# Crack velocity with reaction and water supply in series

## Question

A crack in a model brittle oxide film of a wiring stack is open at its mouth to air at 1 percent relative humidity. Water molecules travel down the crack and are consumed at the tip as bonds break. The reaction at the tip is first order in water, and the supply through the crack is linear in the concentration difference. Show that the steady velocity $v$ of the crack obeys

$$\frac{1}{v}=\frac{1}{k(G)\,c_0}+\frac{nN}{g\,c_0},\qquad v_{\mathrm p}=\frac{g\,c_0}{nN},$$

where $v_{\mathrm p}$ is the plateau approached when $k(G)$ grows at fixed $g$.

- **(a)** Derive the law from a steady balance of water. (6 marks)
- **(b)** Derive it again by following single molecules, without a concentration inside the crack as an unknown. (8 marks)
- **(c)** State what each route assumes. (3 marks)
- **(d)** Evaluate the law for the model film. (3 marks)

**Conventions.** All rates of water transport and consumption are counted per unit length of crack front.

| Symbol | Meaning | SI unit |
|---|---|---|
| $G$ | energy release rate | J/m² |
| $c_0$, $c_{\mathrm{tip}}$ | number density of water molecules in the air and at the tip | 1/m³ |
| $k(G)$ | rate coefficient in $v=k(G)\,c_{\mathrm{tip}}$ | m⁴/s |
| $g$ | supply coefficient of the crack | m²/s |
| $N$ | bonds broken per unit area of crack advance | 1/m² |
| $n$ | water molecules consumed per broken bond | 1 |

The crack area counted in $N$ is the area swept by the front, so the two facing surfaces count once. The velocity is positive when the crack lengthens. In parts (a) and (b) the value of $G$ is held fixed, and $k$ stands for $k(G)$.

## (a) First derivation: steady balance of water

**Step 1: supply.** Let $x$ run from the mouth at $x=0$ to the tip region at $x=L$. The crack has opening $w(x)>0$ on this interval, and water diffuses in it with diffusivity $D(x)>0$. The concentration $c(x)$ is uniform across the opening. Fick's law gives the number of molecules that pass $x$ towards the tip per unit time and unit front length:

$$J=-D(x)\,w(x)\,\frac{dc}{dx}.$$

In the steady state no water accumulates in the crack, and the walls neither take up nor release any. Hence $J$ has the same value at every $x$. Division by $Dw$ and integration from mouth to tip give

$$c_0-c_{\mathrm{tip}}=J\int_0^L\frac{dx}{D(x)\,w(x)}.$$

With the definition

$$\frac1g=\int_0^L\frac{dx}{D(x)\,w(x)}$$

the supply law is

$$J=g\,(c_0-c_{\mathrm{tip}}).$$

**Step 2: consumption.** During a time $dt$ the front advances by $v\,dt$. Each unit length of front then sweeps the area $v\,dt$ and breaks $N v\,dt$ bonds, which consume $nNv\,dt$ molecules. The consumption rate is therefore $nNv$. Since no water accumulates at the tip, supply equals consumption:

$$g\,(c_0-c_{\mathrm{tip}})=nNv.$$

**Step 3: reaction.** First-order kinetics supplies the second relation between $v$ and $c_{\mathrm{tip}}$:

$$v=k\,c_{\mathrm{tip}}.$$

**Step 4: elimination.** Insertion of $v=k\,c_{\mathrm{tip}}$ into the balance gives

$$g\,c_0=(g+nNk)\,c_{\mathrm{tip}},\qquad \frac{c_{\mathrm{tip}}}{c_0}=\frac{g}{g+nNk}.$$

The factor $g+nNk$ is positive, so the solution is unique and lies between 0 and $c_0$. The velocity follows from multiplication by $k$:

$$v=\frac{k\,g\,c_0}{g+nNk}.$$

The reciprocal is

$$\frac1v=\frac{g+nNk}{k\,g\,c_0}=\frac{1}{k\,c_0}+\frac{nN}{g\,c_0},$$

which is the series law.

**Step 5: limits.** For $nNk\ll g$ the first term dominates, and $v\to k\,c_0$. The tip concentration then approaches that of the air, and growth is limited by the reaction. For $nNk\gg g$ the second term dominates, and

$$v\to v_{\mathrm p}=\frac{g\,c_0}{nN}.$$

The tip concentration then tends to zero, and growth is limited by transport. Both terms of $1/v$ are positive, so $v$ lies below $k\,c_0$ and below $v_{\mathrm p}$ at every finite positive $k$.

## (b) Second derivation: the fate of single molecules

The consumption rate can be written as the rate at which molecules enter the crack, times the probability that an entrant is consumed before it returns to the air. This route computes that probability.

**Step 1: the random walk.** Divide the crack into cells $j=1,\dots,M$, with cell 1 at the mouth and cell $M$ at the tip. Cell 0 is the air. Let $a_j$ be the volume of cell $j$ per unit front length. A molecule in cell $j$ jumps to cell $j+1$ at the rate $q_j/a_j$ and to cell $j-1$ at the rate $q_{j-1}/a_j$. The same coefficient $q_j$ thus governs both directions across the boundary between $j$ and $j+1$, so that equal concentrations on its two sides produce no net flow. Molecules enter cell 1 from the air at the rate $q_0c_0$.

In the tip cell a molecule can jump back at the rate $q_{M-1}/a_M$ or be consumed at the rate $\kappa/a_M$. The constant $\kappa$ follows from the meaning of $k$. A tip cell held at concentration $c$ contains $a_Mc$ molecules per unit front length and consumes $\kappa c$ of them per unit time. The first-order law assigns to the same cell the velocity $kc$ and the consumption $nNkc$. Therefore

$$\kappa=nNk.$$

**Step 2: equations for the probability.** Let $h_j$ be the probability that a molecule now in cell $j$ is consumed before it reaches the air. A molecule that has returned to the air is lost, so $h_0=0$. If it enters again later, it is counted as a new entrant in the rate $q_0c_0$.

From cell $j<M$ the next jump leads inwards with probability $q_j/(q_{j-1}+q_j)$ and outwards with probability $q_{j-1}/(q_{j-1}+q_j)$. Conditioning on this jump gives

$$(q_{j-1}+q_j)\,h_j=q_{j-1}h_{j-1}+q_jh_{j+1}.$$

For the tip cell the next event is a jump back or consumption:

$$(q_{M-1}+\kappa)\,h_M=q_{M-1}h_{M-1}+\kappa.$$

The second equation has the form of the first if one sets $q_M=\kappa$ and $h_{M+1}=1$. The added state $M+1$ means "consumed".

**Step 3: solution.** Rearranged, all $M$ equations read

$$q_j\,(h_{j+1}-h_j)=q_{j-1}\,(h_j-h_{j-1}),\qquad j=1,\dots,M.$$

The product $q_j(h_{j+1}-h_j)$ thus has one common value $S$ for $j=0,\dots,M$. The differences add up to $h_{M+1}-h_0=1$, so

$$1=\sum_{j=0}^{M}(h_{j+1}-h_j)=S\left(\sum_{j=0}^{M-1}\frac1{q_j}+\frac1\kappa\right).$$

The difference with $j=0$ gives the probability for a fresh entrant:

$$h_1=\frac{S}{q_0}.$$

**Step 4: consumption rate.** In the steady state the mean consumption rate is the entry rate times $h_1$:

$$q_0c_0\,h_1=S\,c_0=\frac{c_0}{\displaystyle\sum_{j=0}^{M-1}\frac1{q_j}+\frac1\kappa}.$$

The entry coefficient $q_0$ has cancelled as a prefactor and remains as one term of the sum.

**Step 5: identification of $g$.** Let the tip consume each molecule on arrival, which is the limit $\kappa\to\infty$. The consumption rate becomes $c_0/\sum_j(1/q_j)$. The supply law with an empty tip, $c_{\mathrm{tip}}=0$, gives $g\,c_0$ for the same situation. Hence

$$\frac1g=\sum_{j=0}^{M-1}\frac1{q_j}.$$

**Step 6: velocity.** Each unit area of advance consumes $nN$ molecules, so the mean velocity is the consumption rate divided by $nN$:

$$v=\frac{c_0}{nN}\,\frac{1}{\dfrac1g+\dfrac1{nNk}}.$$

Its reciprocal is

$$\frac1v=\frac{nN}{c_0}\left(\frac1g+\frac1{nNk}\right)=\frac{1}{k\,c_0}+\frac{nN}{g\,c_0}.$$

This is the series law again. The number of cells and the individual values $q_j$ enter through $g$ alone.

**Link between the routes.** The difference with $j=M$ gives the probability that a molecule at the tip escapes to the air:

$$1-h_M=\frac S\kappa=\frac{g}{g+nNk}.$$

This equals the ratio $c_{\mathrm{tip}}/c_0$ of part (a). A tip depleted of water is thus a tip from which few molecules escape.

## (c) What each route assumes

**Both routes** use the following premises.

1. The velocity is proportional to the water concentration at the tip, and bond breaking is not reversed.
2. The numbers $n$ and $N$ are constant, and all water consumed at the tip goes into bond breaking.
3. The air at the mouth stays at $c_0$.
4. The crack geometry is held fixed relative to the tip while water crosses it. Flow caused by the motion of the tip and the filling of newly opened volume are left out.
5. The walls are neither a source nor a sink of water.
6. At the given $G$, the coefficient $g$ depends neither on $v$ nor on the water concentration.

**The first route** also assumes a continuous concentration that is uniform across the opening, Fick's law with a diffusivity independent of concentration, and a steady profile. If the supply law $J=g(c_0-c_{\mathrm{tip}})$ is itself taken as the premise, Steps 2 to 4 need neither Fick's law nor a profile.

**The second route** also assumes that molecules move and react independently of one another, that the next jump depends on the present cell and not on earlier ones, and that the jump coefficients are equal in both directions across each boundary. Its velocity is a mean over many consumption events. It needs no concentration gradient and no balance of water cell by cell.

**The plateau** needs one more premise: $g$ keeps its value while $k(G)$ grows. If $g$ varies with $G$, the series law still holds at each $G$, because $G$ was fixed in both derivations, but $g(G)\,c_0/(nN)$ then varies with $G$.

## (d) Evaluation for the model film

**Data.** The temperature is 300 K. The water vapour is treated as an ideal gas with an assumed saturation pressure of 3000 Pa. With relative humidity $r$, saturation pressure $p_{\mathrm s}$ and temperature $T$,

$$c_0=\frac{r\,p_{\mathrm s}}{k_{\mathrm B}T},$$

which gives 7.24 × 10²¹ 1/m³.

The remaining parameters are assumed as well: $n$ = 1, $N$ = 5 × 10¹⁸ 1/m² and $g$ = 10⁻⁷ m²/s. The rate coefficient follows the assumed law

$$k(G)=k_0\,e^{G/G_{\mathrm s}}$$

with assumed $k_0$ = 10⁻³⁴ m⁴/s and assumed $G_{\mathrm s}$ = 0.2 J/m². All velocities below are results of this model.

**Plateau.** The formula $v_{\mathrm p}=g\,c_0/(nN)$ gives 1.45 × 10⁻⁴ m/s.

**One value in full.** At $G$ = 4 J/m² the reaction term $1/(k\,c_0)$ is 2850 s/m, and the transport term $nN/(g\,c_0)$ is 6900 s/m. Their sum is 9750 s/m, and its reciprocal is the velocity, 1.03 × 10⁻⁴ m/s.

| $G$ (J/m²) | $k\,c_0$ (m/s) | $v$ (m/s) | $c_{\mathrm{tip}}/c_0$ | $v/v_{\mathrm p}$ |
|---|---|---|---|---|
| 3 | 2.37 × 10⁻⁶ | 2.33 × 10⁻⁶ | 0.984 | 0.0161 |
| 4 | 3.51 × 10⁻⁴ | 1.03 × 10⁻⁴ | 0.292 | 0.708 |
| 5 | 0.0522 | 1.44 × 10⁻⁴ | 0.00277 | 0.997 |

**Crossover.** The two terms of $1/v$ are equal when $k(G^*)=g/(nN)$. The exponential law then gives

$$G^*=G_{\mathrm s}\ln\frac{g}{nNk_0},$$

which is 3.82 J/m². At this point $v=v_{\mathrm p}/2$ and $c_{\mathrm{tip}}=c_0/2$. The first row of the table lies below the crossover, and the other two lie above it.

How does the crack velocity pass from the reaction limit to the plateau as $G$ grows? The plot shows $v$ on a logarithmic scale against $G$, together with $k\,c_0$ and $v_{\mathrm p}$, at 1 percent relative humidity, 300 K and fixed $g$ = 10⁻⁷ m²/s. Well below $G^*$ the velocity follows $k\,c_0$, around $G^*$ it bends away, and well above $G^*$ it levels off towards $v_{\mathrm p}$.

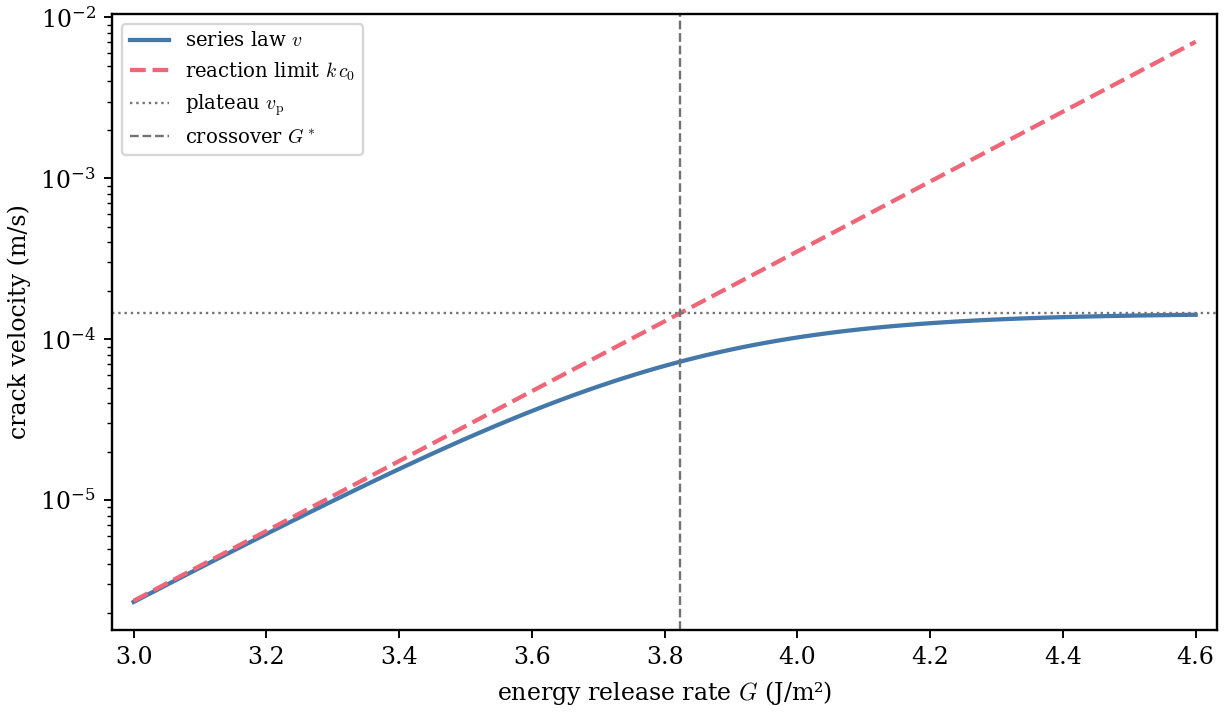

**Slope.** Differentiation of $\ln v=\ln(k\,g\,c_0)-\ln(g+nNk)$ at fixed $g$ and $c_0$ gives

$$\frac{d\ln v}{d\ln k}=1-\frac{nNk}{g+nNk}=\frac{g}{g+nNk}=\frac{c_{\mathrm{tip}}}{c_0}.$$

With the exponential law, the slope of $\ln v$ against $G$ is

$$\frac{d\ln v}{dG}=\frac{1}{G_{\mathrm s}}\,\frac{c_{\mathrm{tip}}}{c_0}.$$

The fourth column of the table is therefore the factor by which depletion of water at the tip reduces the slope from its reaction-limited value $1/G_{\mathrm s}$.

**Humidity.** Both terms of $1/v$ are proportional to $1/c_0$. At fixed temperature, $G$, $k$ and $g$, a doubled relative humidity doubles $c_0$ and hence $v$, on the plateau as well as below it. The crossover $G^*$ does not contain $c_0$ and stays where it is.